Scheil freezing: the eutectic left in a dilute solder alloy

A binary alloy whose solute content lies below the solid solubility limit can still finish freezing as eutectic. If the solid does not homogenise and the liquid stays mixed, the fraction of liquid left at the eutectic temperature T_E is

f_E = (C₀/C_E)^(1/(1−k)),

where C₀ is the solute content of the alloy, C_E that of the eutectic liquid and k the partition coefficient. The derivation follows, with a comparison to equilibrium freezing and an example for a few percent bismuth in tin.

1. Premises and conventions

All compositions C are mass fractions of solute, and all phase fractions f are mass fractions of the alloy. No density enters the derivation.

(a) Closed element. No material enters or leaves the piece of alloy considered. Its mean composition is C₀, with 0 < C₀ < C_E.

(b) No diffusion in the solid. Each layer of solid keeps the composition with which it formed.

(c) Complete mixing in the liquid. At each moment the liquid has one composition, C_L.

(d) Local equilibrium at the interface. The solid forming from liquid of composition C_L has composition C_S = k C_L, where k is constant and 0 < k < 1.

(e) Simple eutectic. The liquidus temperature falls steadily from T_m, the melting temperature of the pure solvent, to T_E as C_L rises from 0 to C_E. Above T_E one solid phase forms, the solvent-rich phase α. At T_E liquid of composition C_E freezes into a mixture of α and a solute-rich phase β. There is no undercooling.

Premises (d) and (e) together fix the solubility limit of α at T_E: it is the composition of the solid in equilibrium with eutectic liquid, k C_E.

2. Solute balance for one thin layer

Let f be the liquid fraction. It starts at 1 and decreases, so df is negative during freezing and the newly frozen fraction is −df.

The liquid holds the solute amount f C_L per unit mass of alloy. The new layer removes k C_L (−df) from it. By premise (b) the older solid neither takes up nor returns solute, so this is the whole change:

d(f C_L) = k C_L df.   (1)

The product rule turns the left side into f dC_L + C_L df. Moving C_L df to the right gives

f dC_L = −(1−k) C_L df.   (2)

Since df < 0 and 1−k > 0, dC_L is positive: the liquid becomes richer in solute as it shrinks.

3. Integration

Dividing (2) by f C_L separates the variables:

dC_L/C_L = −(1−k) df/f.   (3)

Freezing starts with f = 1 and C_L = C₀. Because k is constant, integration from this state to a later one gives

ln(C_L/C₀) = −(1−k) ln f,

and therefore

C_L = C₀ f^(k−1).   (4)

The solid forming at that moment has composition

C_S = k C₀ f^(k−1).   (5)

4. Stopping at the eutectic

The exponent k−1 is negative, so C_L in (4) rises continuously from C₀ at f = 1 and would grow without bound as f approached 0. It must therefore pass the finite value C_E while some liquid is still present. Setting C_L = C_E and f = f_E,

C_E/C₀ = f_E^(k−1).

Raising both sides to the power 1/(k−1) and inverting the ratio gives

f_E = (C₀/C_E)^(1/(1−k)).   (6)

For 0 < C₀ < C_E the base lies between 0 and 1 and the exponent is positive, so 0 < f_E < 1. Nothing in this argument compares C₀ with k C_E. The result is nonzero for every positive solute content, below the solubility limit as well as above it.

At T_E the remaining liquid freezes as a whole into the α + β mixture, so f_E is also the mass fraction of eutectic constituent in the finished solid. It counts both phases of that mixture, not β alone.

5. Where the solute goes

The α that froze before the eutectic contains, by (5), the solute amount

∫ k C₀ f^(k−1) df, from f = f_E to f = 1, which equals C₀ (1 − f_E^k).

The eutectic contains f_E C_E. By (4) at the eutectic point, this equals C₀ f_E^k. The two amounts add up to C₀, as premise (a) requires.

The share of all solute that ends up in the eutectic is thus

s_E = f_E C_E/C₀ = f_E^k = (C₀/C_E)^(k/(1−k)).   (7)

Since 0 < f_E < 1 and 0 < k < 1, the share f_E^k is larger than f_E: the eutectic holds more of the solute than of the mass.

6. Comparison with equilibrium freezing

Now replace premise (b) by complete diffusion in the solid and keep the others. All the solid then has the composition k C_L, and the solute balance reads

k C_L (1−f) + C_L f = C₀.

Solving for the liquid fraction gives the lever rule,

f = (C₀ − k C_L)/((1−k) C_L).   (8)

This fraction reaches zero at C_L = C₀/k. If C₀ ≤ k C_E, that value does not exceed C_E, and the alloy is fully solid by the time it reaches T_E, with no liquid left for a eutectic. If C₀ > k C_E, the liquid left at T_E is (8) with C_L = C_E.

The two freezing modes can be compared through x = C₀/C_E. Equation (6) becomes the curve x^p with p = 1/(1−k), and (8) at T_E becomes the straight line (x−k)/(1−k). At x = 1 the curve has the value 1 and the slope p, so its tangent there is

1 + (x−1)/(1−k) = (x−k)/(1−k),

which is the lever-rule line itself. Because p > 1, the curve is strictly convex for x > 0 and lies above this tangent for 0 < x < 1. Where the line is negative, the equilibrium fraction is zero, and the curve is still positive. Under the stated premises, freezing without solid diffusion therefore leaves more eutectic than equilibrium freezing at every C₀ between 0 and C_E.

7. Consequence for reheating

Take the liquidus to be a straight line from T_m at C_L = 0 to T_E at C_L = C_E. In equilibrium freezing with C₀ < k C_E, the last liquid has composition C₀/k, so the alloy becomes fully solid at

T_S = T_m − (T_m − T_E) C₀/(k C_E).   (9)

This is above T_E. On slow reheating, the homogeneous alloy starts to melt at T_S.

The alloy frozen without solid diffusion behaves differently. Suppose that it also stays unhomogenised during reheating and that the eutectic reaction reverses at T_E without superheating. Its eutectic constituent then melts at T_E and yields the liquid fraction f_E. The onset of melting is lowered by

T_S − T_E = (T_m − T_E) (1 − C₀/(k C_E)).   (10)

8. Numerical illustration: a few percent Bi in tin

Consider a model solder with tin as solvent and bismuth as solute, at C₀ = 0.03. The model parameters are assumed round values: k = 0.35, C_E = 0.6, T_m = 500 K and T_E = 410 K. The results belong to this model and are not measured properties of the Sn–Bi system.

Solubility limit at T_E: k C_E = 0.21. The alloy lies below it, so equilibrium freezing leaves no eutectic.

Eutectic fraction from (6):
f_E = (0.03/0.6)^(1/(1−0.35)) = 0.00996, or 0.996 % of the alloy mass.

At the solubility limit, where the equilibrium curve only begins to rise from zero, the curve for freezing without solid diffusion has already reached 0.20. The plot shows the eutectic mass fraction against C₀ for both freezing modes, from (6) and from (8) at T_E, with k = 0.35 and C_E = 0.6 held fixed.

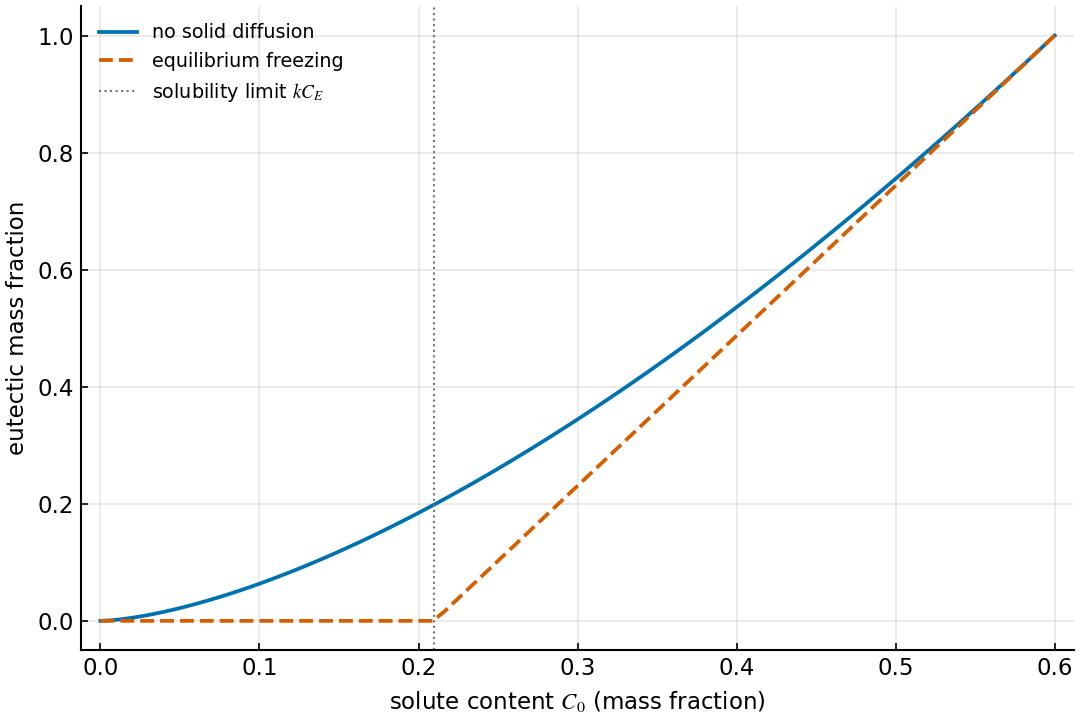

Share of the bismuth held in the eutectic, from (7):
s_E = 0.199, or 19.9 % of all the bismuth.

Onset of melting: (9) gives T_S = 487.1 K for the homogeneous alloy. The alloy frozen without solid diffusion starts to melt at 410 K, which is 77.1 K lower.